Critical ionic strength for slurry coagulation at low surface potential

In the model treated here, two abrasive particles in a polishing slurry repel each other through their charged double layers and attract each other through van der Waals forces. We derive the ionic strength above which the repulsion can no longer lift the energy of the pair above that of two separate particles. At each line marked "Predict", write down your own answer before you read on.

Premises and notation

SI units are used. The elementary charge is q, Boltzmann's constant is k, Avogadro's constant is N_A and the temperature is T. The letter e stands for the base of natural logarithms, e = 2.718. The energy of a pair is zero at infinite separation, and a positive force or pressure is repulsive.

P1. The particles are equal spheres of radius a. The shortest distance between their surfaces is h. The liquid is a uniform, incompressible dielectric of permittivity ε = ε_r ε₀.

P2. The ions are point charges zᵢq in Boltzmann equilibrium with an electrically neutral reservoir, where their concentrations are cᵢ in mol/m³. The ionic strength is I = ½ Σ zᵢ²cᵢ.

P3. The potential φ is measured from the reservoir. An isolated particle surface has the potential ψ, which does not change when salt is added. The potential is low, meaning that the ionic charge density is taken to first order in zᵢqφ/kT.

P4. Between two surfaces the potential is the sum of the potentials that each would produce alone (linear superposition).

P5. The attraction is a sum of non-retarded pair energies −C/ℓ⁶ between molecules a distance ℓ apart. C is a positive effective constant for interaction across the liquid and does not depend on the salt.

P6. The gap and the range of the repulsion are both small compared with a. The energy of two spheres is then built from the energies of parallel flat elements (the Derjaguin approximation).

P7. The total energy V(h) is the sum of repulsion and attraction. The critical ionic strength I_c is defined as the value at which the maximum of V(h) has fallen to zero, the energy of the separated particles.

Step 1. Screening by the salt

Take one flat surface at x = 0, with liquid at x > 0, and let a prime denote d/dx. Poisson's equation is εφ″ = −ρ, and by P2 the charge density is

ρ = qN_A Σ zᵢcᵢ exp(−zᵢqφ/kT).

Predict: when the exponential is expanded, which term drops out, and what combination of concentrations is left?

The term of order zero is qN_A Σ zᵢcᵢ, which vanishes because the reservoir is neutral. The first-order term contains Σ zᵢ²cᵢ = 2I, so ρ = −(2q²N_A I/kT)φ. Poisson's equation becomes

φ″ = κ²φ, with κ² = 2q²N_A I/(εkT).   (1)

The solution that equals ψ at the surface and vanishes far away is

φ = ψ exp(−κx).   (2)

The length 1/κ is the Debye length. By (1), a fourfold rise in ionic strength halves it.

Step 2. Repulsion between two flat surfaces

Put a second, identical surface at x = h. By P4 the potential in the gap is

φ = u + v, with u = ψ exp(−κx) and v = ψ exp(−κ(h − x)).

Each term solves (1), so the sum does too. Its slope is φ′ = κ(v − u). At x = 0 the potential is ψ[1 + exp(−κh)], and the surface charge density that balances the diffuse layer is −εφ′ = εκψ[1 − exp(−κh)]. P4 thus describes surfaces whose potential grows in magnitude, and whose charge shrinks, as they approach. The symbol ψ keeps its meaning as the potential of an isolated surface.

The liquid is at rest, so the gradient of its pressure p balances the electric force on the ions: ∇p = −ρ∇φ = εκ²φ∇φ. Integrating from the reservoir, where φ = 0 and p = p₀, gives p − p₀ = ½εκ²φ². The electric field, which points along x, adds a Maxwell tension ½εφ′² that acts against this pressure. The net force per unit area that pushes the surfaces apart is

Π = ½ε(κ²φ² − φ′²).

Predict: does Π depend on the place x at which it is evaluated?

Mechanical equilibrium requires that it does not, and substitution confirms this. The bracket is κ²[(u + v)² − (v − u)²] = 4κ²uv, and the product uv = ψ² exp(−κh) contains no x. Hence

Π(h) = 2εκ²ψ² exp(−κh).   (3)

The repulsive energy per unit area, W_R, is the work done against this pressure in bringing the surfaces from infinity to the gap h. It is the integral of Π over gaps from h to ∞:

W_R(h) = 2εκψ² exp(−κh).   (4)

Step 3. Attraction between two flat surfaces

Let each solid contain n molecules per unit volume.

Predict: the pair energy falls as the sixth power of distance. With what power of h does the energy per unit area of two half-spaces fall?

Three integrations run over one solid and one runs over the depth of the other. Each raises the power by one, which leaves 1/h².

To find the coefficient, start with one molecule and a thin sheet of the opposite solid, of thickness dx, at perpendicular distance x. A ring of radius r in the sheet holds 2πnr dr dx molecules, each at ℓ² = r² + x². The integral of 2πr/(r² + x²)³ over r from 0 to ∞ is π/(2x⁴), so the sheet contributes −πCn dx/(2x⁴).

If the molecule lies a distance D from the opposite surface, integration over x from D to ∞ gives the energy −πCn/(6D³). A layer of thickness dD in its own solid holds n dD such molecules per unit area. Integration over D from h to ∞ gives −πCn²/(12h²). With the Hamaker constant defined as A = π²Cn², the attractive energy per unit area is

W_A(h) = −A/(12πh²).   (5)

Step 4. From flat surfaces to spheres

At a distance r from the line of centres, each sphere has curved back by a − √(a² − r²), which is r²/(2a) to leading order in r/a. The local gap is therefore H = h + r²/a. A ring between r and r + dr has the area 2πr dr = πa dH. By P6 we add the flat-surface energies of all rings and extend the upper limit to infinity:

V(h) = πa ∫ W(H) dH, with H running from h to ∞.   (6)

Predict: how will the repulsion and the attraction each depend on the radius?

Neither (4) nor (5) contains a, so both come out proportional to a. The integral of (4) is 2εψ² exp(−κh), and that of (5) is −A/(12πh). Multiplying by πa and adding, as P7 prescribes, gives

V(h) = 2πεaψ² exp(−κh) − Aa/(12h).   (7)

The attraction dominates at small gaps, where 1/h diverges while the exponential stays finite. It also dominates at large gaps, where the exponential decays faster than 1/h. Any region of positive energy must lie between these two.

Step 5. Reduction to one parameter

Measure the gap in Debye lengths, s = κh, and the energy in units of V₀ = 2πεaψ². Dividing (7) by V₀ gives

U(s) = V/V₀ = exp(−s) − β/s, with β = Aκ/(24πεψ²).   (8)

The radius has cancelled from β. The shape of the energy curve is set by this single number, which grows in proportion to √I when salt is added.

Step 6. The threshold

Predict: what is the largest β for which U reaches zero at some finite gap, and at which s does it do so?

Write (8) as

U(s) = [s exp(−s) − β]/s.

Since s is positive, U has the sign of the bracket. The function s exp(−s) has the derivative (1 − s) exp(−s), so it rises up to s = 1, where it equals 1/e, and falls afterwards. There are three cases.

If β < 1/e, the bracket is positive in an interval around s = 1. An approaching pair meets a barrier of positive energy.

If β > 1/e, the bracket is negative at every gap. The energy lies below that of the separated particles all the way to contact.

If β = 1/e, U is zero at s = 1 and negative elsewhere. The maximum of the curve just touches zero, which is the condition in P7.

Setting β = 1/e in (8) gives the critical screening constant and the gap at which the maximum then lies:

κ_c = 24πεψ²/(eA), h_c = 1/κ_c.   (9)

You can check this by imposing V = 0 and dV/dh = 0 directly on (7). The two conditions read

2πεaψ² exp(−κh) = Aa/(12h),
2πεaψ²κ exp(−κh) = Aa/(12h²).

Dividing the second by the first gives κ = 1/h. Putting κh = 1 into the first gives 2πεψ²/e = Aκ/12, which is (9) again.

Step 7. The shape of the curve near the threshold

Predict: at κ = κ_c, is the force attractive at every gap?

It is not, because a maximum at zero energy is still a maximum. The slope of (8) is

dU/ds = [β − s² exp(−s)]/s².

The function s² exp(−s) has the derivative s(2 − s) exp(−s). It rises from zero to 4/e² at s = 2 and then falls back towards zero. For β < 4/e² the equation

s² exp(−s) = β   (10)

therefore has two roots, s₁ < 2 < s₂. The slope of U is positive below s₁, negative between the roots and positive beyond s₂. So s₁ is the maximum, and s₂ is a minimum, called the secondary minimum. At either root β/s = s exp(−s), and (8) gives

V = V₀(1 − s) exp(−s), for s = s₁ or s₂.   (11)

Because dU/ds vanishes at s₁, the height of the maximum changes with β at the rate ∂U/∂β = −1/s₁. Adding salt thus lowers the maximum steadily, and it passes through zero once.

At β = 1/e the roots are s₁ = 1 and s₂ = 3.51. The secondary minimum then lies a depth of 0.0749 V₀ below zero, and a pair that rests in it must climb by this amount to reach contact. The maximum and the minimum merge at s = 2 when β = 4/e², that is, at

κ* = (4/e)κ_c.   (12)

For κ > κ* the force is attractive at every gap. Equation (9) marks the loss of the barrier as measured from the separated state, and (12) marks the loss of the local maximum itself.

Step 8. The critical ionic strength

Predict: with which powers of ψ, A and a does I_c vary?

Solving (1) for the ionic strength gives I = εkTκ²/(2q²N_A). From (9), κ_c² = 576π²ε²ψ⁴/(e²A²). Combining the two gives the result, valid under P1 to P7:

I_c = 288π²ε³kTψ⁴/(e²q²N_A A²).   (13)

The critical ionic strength is proportional to ψ⁴/A² and is independent of the radius. The fourth power arises from two squarings: the repulsion is quadratic in ψ, which makes κ_c proportional to ψ², and I is quadratic in κ. Halving ψ divides I_c by 16, doubling A divides it by 4, and reversing the sign of ψ leaves it unchanged.

Since β is proportional to √I and equals 1/e at the threshold,

β = (1/e)√(I/I_c).   (14)

Equations (10), (11) and (14) give the barrier at any ionic strength below I_c. That barrier is proportional to V₀ and hence to a. Larger particles therefore have higher barriers, but the barriers of all sizes allowed by P6 reach zero at the same I_c. By (12), the local maximum disappears at I* = (16/e²)I_c = 2.17 I_c.

Step 9. The amplitude of the potential without linearisation

For a salt of two monovalent ions we can work out how the expansion in P3 affects the tail of the potential of one surface. Put y = qφ/kT and y₀ = qψ/kT, and take ψ positive. The unexpanded charge density is ρ = −2qN_A I sinh y, so Poisson's equation reads y″ = κ² sinh y.

Multiply by y′ and integrate, with y and y′ vanishing far from the surface. This gives ½y′² = κ²(cosh y − 1) = 2κ² sinh²(y/2), and the decaying branch is y′ = −2κ sinh(y/2). The derivative of ln tanh(y/4) with respect to y is 1/[2 sinh(y/2)], so a second integration gives

tanh(y/4) = tanh(y₀/4) exp(−κx).

Predict: far from the surface, is this potential higher or lower than (2)?

Far away y is small and tanh(y/4) tends to y/4. The tail has the form (2), with ψ replaced by fψ, where

f = tanh(y₀/4)/(y₀/4).   (15)

The hyperbolic tangent of a positive number is smaller than the number, so f < 1 and the tail is lower. If these tails are superposed and their overlap is still treated by the linear formula (3), then (13) is multiplied by f⁴ = 1 − y₀²/12 + …, which tends to 1 at low potential.

Numerical illustration: a ceria slurry dosed with potassium nitrate

The slurry is at 298 K and has a zeta potential of 30 mV. We assume that ψ equals the zeta potential at every dose. We also assume that the KNO₃ is fully dissociated and supplies all the ions, so that its concentration c gives I = ½(c + c) = c.

The model takes three assumed parameters: a relative permittivity of 78 for the liquid, a Hamaker constant of 5.0 × 10⁻²⁰ J for the particles across the liquid, and a radius of 100 nm. The results below belong to this model and are not measured properties of ceria.

With ε = 6.91 × 10⁻¹⁰ F/m, equation (9) gives

κ_c = 3.45 × 10⁸ m⁻¹, h_c = 1/κ_c = 2.90 nm.

The ratio of gap to radius, which P6 takes to be small, is h_c/a = 0.0290. Equation (13), with 1 mol/m³ = 1 mmol/L, gives

I_c = 10.9 mmol/L.

For a formula mass of 101.1 amu, this is 1.10 g of KNO₃ per litre. The local maximum disappears at I* = 23.7 mmol/L.

Predict: what is the sign of the energy maximum at doses of 1, 5 and 20 mmol/L?

The first two doses lie below I_c, so their maxima are positive. The third lies between I_c and I*, so a maximum exists but is negative. The energy unit is V₀ = 94.9 kT, and (1), (14), (10) and (11) give the following values.

At 1 mmol/L the Debye length is 9.59 nm, and the maximum is 37.2 kT at h = 3.92 nm.

At 5 mmol/L the Debye length is 4.29 nm, and the maximum is 13.4 kT at h = 3.05 nm.

At 20 mmol/L the Debye length is 2.14 nm, and the maximum is −10.3 kT at h = 3.16 nm.

At I_c itself the maximum is zero, and the secondary minimum is 7.11 kT deep at h = 10.2 nm.

The maximum of the energy sinks as salt is added, and at I_c it just touches zero, at the gap h_c = 2.90 nm. The curves show V(h) from (7), in units of kT, for the three doses and for I_c, with ψ = 30 mV, A = 5.0 × 10⁻²⁰ J, a = 100 nm and T = 298 K held fixed. At 20 mmol/L a shallow local maximum survives, but the whole curve lies below the energy of the separated particles.

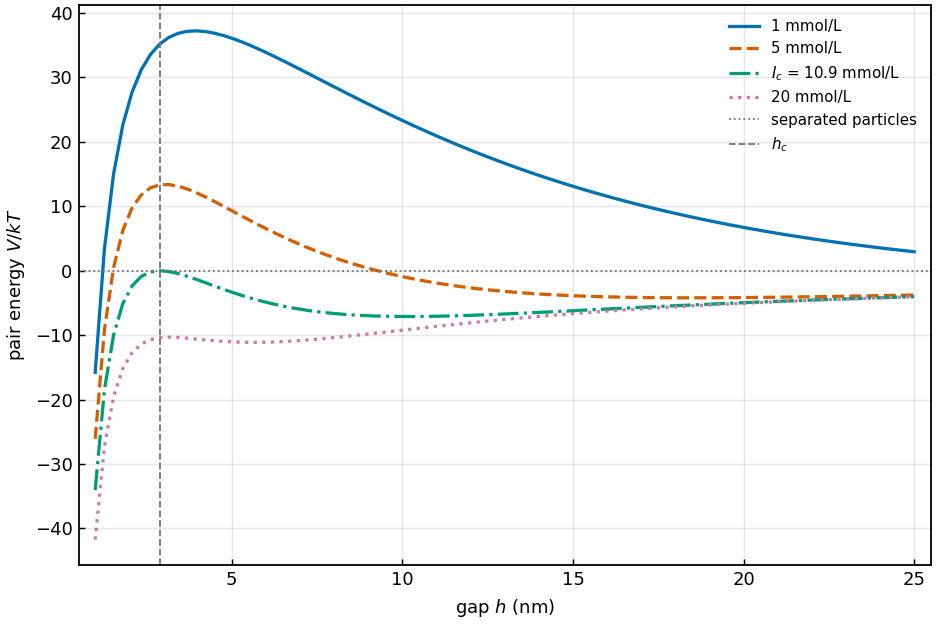

The reduced surface potential is y₀ = 1.17. Since this exceeds 1, we also evaluate the amplitude factor (15), which gives f = 0.973 and f⁴ = 0.894. Using the tail amplitude of Step 9 thus lowers the critical dose of the model slurry by 11 percent, from the low-potential value of 10.9 mmol/L to 9.77 mmol/L of potassium nitrate.